# Appendix: Off-diagonal energy parameters and the rotation condition

## 1. Definitions and statement

We use atomic units and the nonrelativistic Hamiltonian $H$ of an atom with nuclear charge $Z$. The normalized state $\Psi$ belongs to one configuration and has fixed real coupling coefficients. Shell $a$ holds $q_a>0$ electrons and is closed when $q_a=2(2l+1)$. Its spin orbitals are products of $P_a(r)/r$, a real spherical harmonic and a spin function, with one real radial function $P_a$ for the whole shell. Radial functions vanish at the origin and at infinity, and those of equal $l$ are orthonormal: $\langle P_a|P_b\rangle=\int_0^\infty P_aP_b\,dr=\delta_{ab}$.

The one-electron integrals are $h_{ab}=\langle P_a|h|P_b\rangle$, with

$$h=-\frac12\frac{d^2}{dr^2}+\frac{l(l+1)}{2r^2}-\frac Zr .$$

For $s$ shells the potentials and two-electron integrals are

$$V_{cd}(r)=\int_0^\infty\frac{P_c(r')P_d(r')}{\max(r,r')}\,dr',\qquad (ab|cd)=\int_0^\infty P_aP_bV_{cd}\,dr .$$

With the labels 1 and 2 for $1s$ and $2s$, we abbreviate

$$J=(11|22),\quad K=(12|12),\quad A=(11|12),\quad B=(22|12).$$

The Slater–Condon rules give the energy of the $1s^22s$ doublet and those of the $1s2s$ singlet (upper sign) and triplet (lower sign):

$$E_D=2h_{11}+h_{22}+(11|11)+2J-K, \tag{1}$$

$$E_\pm=h_{11}+h_{22}+J\pm K. \tag{2}$$

By convention, the coefficients of the integrals in an energy expression $E$, which are elements of the density matrices of $\Psi$, stay fixed when a radial function is varied, even if the variation breaks orthonormality. For shells of equal $l$ the energy parameters are defined by

$$G_a=\frac1{2q_a}\frac{\delta E}{\delta P_a},\qquad \varepsilon_{ab}=\langle P_b|G_a\rangle=\frac1{2q_a}\frac{d}{dt}E[P_a+tP_b]\Big|_{t=0}. \tag{3}$$

A rotation of two such shells, which preserves orthonormality, is

$$P_a\to P_a\cos\theta+P_b\sin\theta,\qquad P_b\to P_b\cos\theta-P_a\sin\theta . \tag{4}$$

**Result.** At a stationary point of the energy,

$$q_a\varepsilon_{ab}=q_b\varepsilon_{ba}. \tag{5}$$

Between two closed shells, and in the $1s2s$ triplet, a rotation brings both parameters to zero without changing the energy. For $1s^22s$, stationarity requires

$$h_{12}+A+B=0,\qquad\text{and then}\qquad \varepsilon_{21}=2\varepsilon_{12}=-B. \tag{6}$$

For the $1s2s$ singlet it requires

$$A=B,\qquad\text{and then}\qquad \varepsilon_{12}=\varepsilon_{21}=h_{12}+2B. \tag{7}$$

**Sign lemma.** Suppose that $P_1>0$ for all $r>0$, and that $P_2$ is positive inside a single node $r_0$ and negative outside it. The potential $V_{22}$ decreases strictly, because $V_{22}'=-r^{-2}\int_0^rP_2^2\,dr'$. Orthogonality allows a constant to be subtracted from it:

$$B=\int_0^\infty P_1P_2\,[V_{22}(r)-V_{22}(r_0)]\,dr>0. \tag{8}$$

The inequality holds because $P_1P_2$ and the bracket both change from positive to negative at $r_0$. Under this nodal premise the parameters in (6) are strictly negative.

## 2. First derivation: constrained variation of the radial functions

### The symmetry relation

For real functions, $\langle P_a|P_b\rangle=0$ and $\langle P_b|P_a\rangle=0$ are the same constraint, so each pair of shells carries one multiplier, $\lambda_{ab}=\lambda_{ba}$. The gradients of the constraints are linearly independent at an orthonormal set, and Lagrange's theorem applies to

$$\mathcal L=E-\sum_{a,b}\lambda_{ab}\left(\langle P_a|P_b\rangle-\delta_{ab}\right),$$

where the sum runs over ordered pairs of equal $l$. Setting $\delta\mathcal L/\delta P_a=0$ gives $2q_aG_a=2\sum_b\lambda_{ab}P_b$. Projection on $P_b$ identifies $\lambda_{ab}=q_a\varepsilon_{ab}$, so the radial Hartree–Fock equations are

$$G_a=\sum_b\varepsilon_{ab}P_b. \tag{9}$$

The symmetry of $\lambda_{ab}$ is Eq. (5).

### Two closed shells

Let $\gamma$ be the sum of $|\phi\rangle\langle\phi|$ over the spin orbitals of two closed shells $a$ and $b$ of equal $l$. Let $\gamma_o$ and $E_o$ be the one-particle density matrix and the energy of the remaining electrons. If $g[\rho]$ denotes the direct minus the exchange operator generated by $\rho$, then

$$E=E_o+\mathrm{Tr}(\gamma h)+\mathrm{Tr}(\gamma\,g[\gamma_o])+\tfrac12\mathrm{Tr}(\gamma\,g[\gamma]).$$

The functions $P_a$ and $P_b$ enter $\gamma$ through the kernel

$$\Gamma(r,r')=P_a(r)P_a(r')+P_b(r)P_b(r'),$$

which (4) leaves unchanged whether or not they are orthonormal. The functional is therefore invariant, and a rotated solution of (9) is again a solution. Since $q_a=q_b$, the chain rule shows that $(G_a,G_b)$ rotates like $(P_a,P_b)$. The block of energy parameters of the two shells, symmetric by (5), thus undergoes an orthogonal similarity transformation, with off-diagonal element

$$\varepsilon_{ab}(\theta)=\varepsilon_{ab}\cos2\theta-\tfrac12(\varepsilon_{aa}-\varepsilon_{bb})\sin2\theta. \tag{10}$$

This vanishes for $\tan2\theta=2\varepsilon_{ab}/(\varepsilon_{aa}-\varepsilon_{bb})$, or for $\theta=\pi/4$ if the diagonal elements are equal.

### The configuration $1s^22s$

Differentiating (1), with $q_1=2$ and $q_2=1$, gives

$$G_1=(h+V_{11}+V_{22})P_1-\tfrac12V_{12}P_2,\qquad G_2=(h+2V_{11})P_2-V_{12}P_1 .$$

Projecting $G_1$ on $P_2$ and $G_2$ on $P_1$ yields

$$\varepsilon_{12}=h_{12}+A+\tfrac12B,\qquad \varepsilon_{21}=h_{12}+A. \tag{11}$$

Equation (5) reads $2\varepsilon_{12}=\varepsilon_{21}$, which is $h_{12}+A+B=0$. Substituting $h_{12}+A=-B$ in (11) completes (6). By (8), no orthonormal pair with the stated nodes solves (9) with the off-diagonal terms omitted.

### The $1s2s$ states

Differentiating (2), with $q_1=q_2=1$, gives

$$G_1=(h+V_{22})P_1\pm V_{12}P_2,\qquad G_2=(h+V_{11})P_2\pm V_{12}P_1,$$

and hence

$$\varepsilon_{12}=h_{12}+B\pm B,\qquad \varepsilon_{21}=h_{12}+A\pm A. \tag{12}$$

For the singlet, equality of the two parameters gives (7). For the triplet both equal $h_{12}$, and (5) imposes no condition. The triplet energy depends on the orbitals through the kernel $\Gamma$ formed from $P_1$ and $P_2$, since $h_{11}+h_{22}=\mathrm{Tr}(\Gamma h)$ and

$$J-K=\frac12\iint\frac{\Gamma(r,r)\Gamma(r',r')-\Gamma(r,r')^2}{\max(r,r')}\,dr\,dr'.$$

The argument leading to (10) therefore applies, and the rotation that removes $\varepsilon_{12}$ is the one that makes $h_{12}=0$.

## 3. Second derivation: unitary rotation of the many-electron state

### Energy parameters as matrix elements

This route introduces no multipliers. In a complete orthonormal set of real spin orbitals,

$$H=\sum_{ij}h_{ij}c_i^\dagger c_j+\tfrac12\sum_{ijkn}(ij|kn)\,c_i^\dagger c_k^\dagger c_nc_j ,$$

where $(ij|kn)$ is the Coulomb interaction of the densities $\phi_i\phi_j$ and $\phi_k\phi_n$. The anticommutation relations give, for expectation values in $\Psi$,

$$\langle c_i^\dagger[c_p,H]\rangle=\sum_jh_{pj}\langle c_i^\dagger c_j\rangle+\sum_{jkn}(pj|kn)\langle c_i^\dagger c_k^\dagger c_nc_j\rangle .$$

Now replace $\phi_i$ by $\phi_i+t\phi_p$ in the integrals of $\langle H\rangle$, at fixed density matrices. To first order in $t$, the one-electron part produces two equal terms, and the two-electron part four equal terms with the prefactor $\tfrac12$. The derivative is thus twice the expression above. Summing over the magnetic and spin labels $\mu$ of a shell and using the definition (3), we obtain

$$q_a\varepsilon_{ab}=\sum_\mu\langle c_{a\mu}^\dagger[c_{b\mu},H]\rangle=M_{ab}-T_{ab}, \tag{13}$$

where

$$M_{ab}=\langle X_{ba}\Psi|H|\Psi\rangle,\qquad T_{ab}=\sum_\mu\langle c_{a\mu}\Psi|H|c_{b\mu}\Psi\rangle,\qquad X_{ba}=\sum_\mu c_{b\mu}^\dagger c_{a\mu}.$$

The operator $X_{ba}$ moves an electron from shell $a$ to shell $b$. The matrix $T$ consists of elements of $H$ between real states with one electron removed, so it is symmetric.

### The symmetry relation

The rotation (4) acts on the state as $\Psi(\theta)=\exp[\theta(X_{ba}-X_{ab})]\Psi$. Differentiating its energy and using the symmetry of $T$ gives

$$\frac{dE}{d\theta}\Big|_{\theta=0}=2(M_{ab}-M_{ba})=2(q_a\varepsilon_{ab}-q_b\varepsilon_{ba}). \tag{14}$$

This holds for any orthonormal orbitals. Equation (5) is therefore equivalent to stationarity under the rotation.

### Two closed shells and the triplet

If both shells are closed, the Pauli principle gives $X_{ba}\Psi=X_{ab}\Psi=0$. The state is then independent of $\theta$, and (14) makes the block of energy parameters symmetric. The commutator expression in (13) is bilinear in the operators of the two shells, which rotate according to (4) while $\Psi$ stays fixed. The block transforms as in (10) and can be diagonalized.

The same reasoning covers the triplet $\Psi_-=c_{1\uparrow}^\dagger c_{2\uparrow}^\dagger|0\rangle$, which both transfer operators annihilate. Here $c_{1\uparrow}\Psi_-=c_{2\uparrow}^\dagger|0\rangle$ and $c_{2\uparrow}\Psi_-=-c_{1\uparrow}^\dagger|0\rangle$. Thus $T_{12}=-h_{12}$ and $\varepsilon_{12}=\varepsilon_{21}=h_{12}$.

### The configuration $1s^22s$

Take $\Psi_D=c_{1\uparrow}^\dagger c_{1\downarrow}^\dagger c_{2\uparrow}^\dagger|0\rangle$. The full $1s$ shell gives $X_{12}\Psi_D=0$, so $M_{21}=0$. The state $\Psi'=X_{21}\Psi_D$ is the $1s2s^2$ determinant in which the spin-down electron has moved to $2s$. The two spectator electrons have spin up and contribute direct terms without exchange:

$$M_{12}=\langle\Psi'|H|\Psi_D\rangle=h_{12}+A+B.$$

By (14), stationarity requires this element to vanish.

Since $c_{2\downarrow}\Psi_D=0$, the sum $T_{12}$ reduces to its spin-up term. With $\Phi_a=c_{a\uparrow}^\dagger c_{a\downarrow}^\dagger|0\rangle$, we have $c_{2\uparrow}\Psi_D=\Phi_1$ and $c_{1\uparrow}\Psi_D=-c_{2\uparrow}^\dagger c_{1\downarrow}^\dagger|0\rangle$, so $T_{12}=-(h_{12}+A)$. At the stationary point, (13) gives $2\varepsilon_{12}=\varepsilon_{21}=h_{12}+A=-B$, which is (6).

A finite rotation leaves the spin-up pair unchanged, so $\Psi_D(\theta)=\Psi_D\cos\theta+\Psi'\sin\theta$. The energy of $\Psi'$ is (1) with the labels exchanged, and therefore

$$E_D(\theta)=E_D+C\sin^2\theta+(h_{12}+A+B)\sin2\theta, \tag{15}$$

with $C=h_{22}+(22|22)-h_{11}-(11|11)$.

### The singlet

For $\Psi_+=(c_{1\uparrow}^\dagger c_{2\downarrow}^\dagger+c_{2\uparrow}^\dagger c_{1\downarrow}^\dagger)|0\rangle/\sqrt2$, the transfers give $X_{21}\Psi_+=\sqrt2\,\Phi_2$ and $X_{12}\Psi_+=\sqrt2\,\Phi_1$. The Slater–Condon rules yield

$$\langle\Phi_2|H|\Psi_+\rangle=\sqrt2\,(h_{12}+B),\qquad \langle\Phi_1|H|\Psi_+\rangle=\sqrt2\,(h_{12}+A).$$

Hence $M_{12}=2(h_{12}+B)$ and $M_{21}=2(h_{12}+A)$, while each spin contributes $h_{12}/2$ to $T_{12}$. Equation (14) becomes $dE/d\theta=4(B-A)$, and (13) then gives (7).

A finite rotation produces $\Psi_+\cos2\theta+(\Phi_2-\Phi_1)\sin2\theta/\sqrt2$. Using $\langle\Phi_1|H|\Phi_2\rangle=K$, we find

$$E_+(\theta)=E_++D\sin^22\theta+(B-A)\sin4\theta, \tag{16}$$

with $D=\tfrac12[(11|11)+(22|22)]-J-2K$.

## 4. The Li⁺ triplet and singlet in a fixed orbital plane

Take $Z$ = 3 and assume, as a model, that $P_1$ and $P_2$ are obtained by the rotation (4) from the hydrogenic functions

$$u_1=2Z^{3/2}re^{-Zr},\qquad u_2=\frac{Z^{3/2}}{\sqrt2}\,r\left(1-\frac{Zr}2\right)e^{-Zr/2}.$$

The angle is the single variational parameter, and all numbers below belong to this model. At $\theta=0$ we have $h_{11}=-Z^2/2$, $h_{22}=-Z^2/8$ and $h_{12}=0$. The two-electron integrals, in hartree, are $(11|11)$ = 1.8750, $(22|22)$ = 0.4512, $J$ = 0.6296, $K$ = 0.0658, $A$ = 0.2681 and $B$ = 0.0257. They give $C$ = 1.9512 and $D$ = 0.4018 hartree.

After rotation, $h_{12}=\tfrac{3}{8}Z^2\sin\theta\cos\theta$, so the triplet parameters vanish at $\theta=0$. Because $C$ and $D$ are positive, the stationary points of (15) and (16) nearest to $\theta=0$ are minima along the rotation. In terms of the unrotated integrals they lie at

$$\tan2\theta_D=-\frac{2(A+B)}{C},\qquad \tan4\theta_+=\frac{2(A-B)}{D}.$$

The table lists the energies (1) and (2) and the parameters (11) and (12), with all integrals evaluated at the stated angle. Angles are in radians and the other entries in hartree.

| State | $\theta$ | $E$ | $A$ | $B$ | $\varepsilon_{12}$ | $\varepsilon_{21}$ |
|---|---|---|---|---|---|---|
| Li⁺ triplet | 0 | -5.0612 | 0.2681 | 0.0257 | 0 | 0 |
| Li⁺ singlet, unrotated | 0 | -4.9295 | 0.2681 | 0.0257 | 0.0515 | 0.5361 |
| Li⁺ singlet, stationary | 0.2197 | -5.0434 | -0.0184 | -0.0184 | 0.6808 | 0.6808 |
| Li doublet, stationary | -0.1463 | -7.0999 | 0.3998 | 0.0868 | -0.0434 | -0.0868 |

The unrotated singlet violates (5). Rotation to $\theta_+$ makes its two parameters equal and leaves them nonzero. Since the triplet energy does not depend on the angle, the same rotation lowers the singlet–triplet separation $E_+-E_-$ from 0.1317 to 0.0178 hartree.

The two singlet curves cross well above zero, at $\theta_+$ = 0.2197 rad and 0.6808 hartree, in the plot of the parameters (12) against the rotation angle in the hydrogenic plane with $Z$ = 3. By (14), their difference $\varepsilon_{12}-\varepsilon_{21}$ is half the slope $dE_+/d\theta$, so the crossing marks the stationary energy. The two triplet parameters share a single curve, which satisfies (5) at every angle and passes through zero at $\theta=0$.

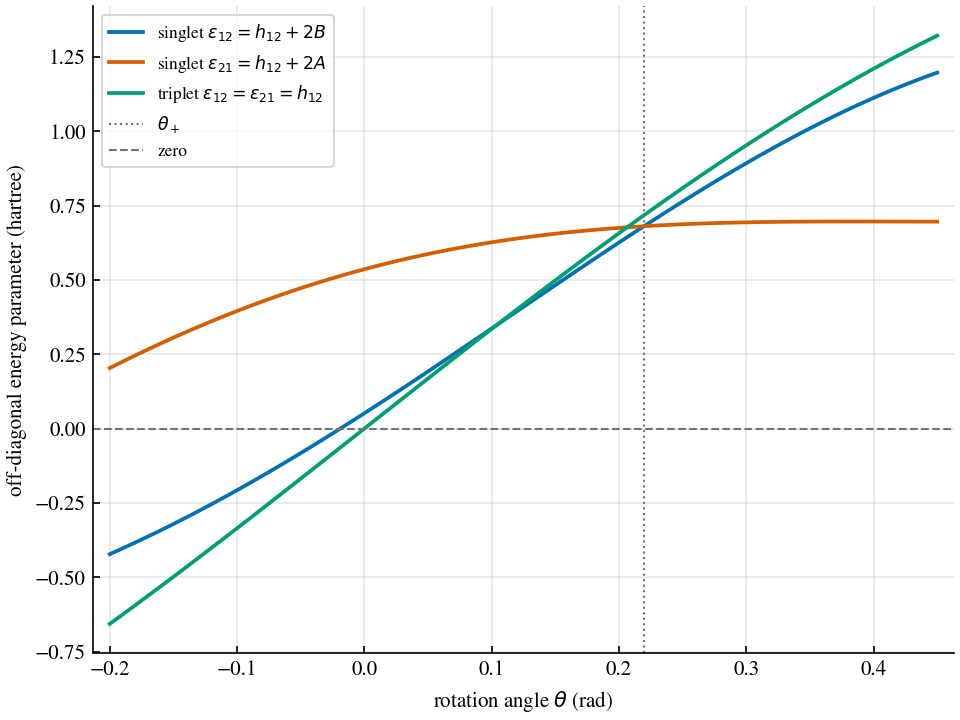

The ratio $u_2/u_1$ falls monotonically from $1/(2\sqrt2)$ to $-\infty$. The nodal premise of (8) therefore holds for $-2\sqrt2<\tan\theta\le0$, a range that contains the doublet angle, and the doublet parameters are negative as the lemma requires. At the positive singlet angle $P_1$ has a node, so the lemma does not fix the sign of $B$ there.

## 5. What each route assumes

**Both routes** assume one configuration with fixed real coupling coefficients, one real radial function per shell, and orthonormality within each $l$. The nodal premise is needed for the conclusion $\varepsilon_{12}\ne0$ in $1s^22s$, but not for Eqs. (5)–(7). Neither derivation requires the stationary point to be a minimum.

Both also use the fixed-coefficient convention of (3). Adding $\kappa\langle P_a|P_b\rangle$ to $E$ changes no energy of orthonormal orbitals, yet it shifts $q_a\varepsilon_{ab}$ and $q_b\varepsilon_{ba}$ by $\kappa/2$ each. The values of the parameters thus depend on the convention, whereas their weighted difference, and with it the rotation condition, does not.

**The first route** assumes a differentiable energy functional, twice differentiable radial functions, and stationarity under all variations that preserve orthonormality. It obtains (5) from the fact that each pair of shells has one constraint, and the freedom to rotate from the invariance of the kernel $\Gamma$. It delivers the radial equations (9), in which the off-diagonal parameters multiply inhomogeneous terms.

**The second route** assumes the fermion anticommutation relations, a real symmetric Hamiltonian, and stationarity under the single rotation (4). It obtains (5) from the symmetry of $T$, and the freedom to rotate from the Pauli principle. It does not require the orbitals to solve (9), so it applies within any set of orbitals closed under (4), including the plane of Section 4. It supplies the condition on the angle within that plane and leaves the plane itself undetermined.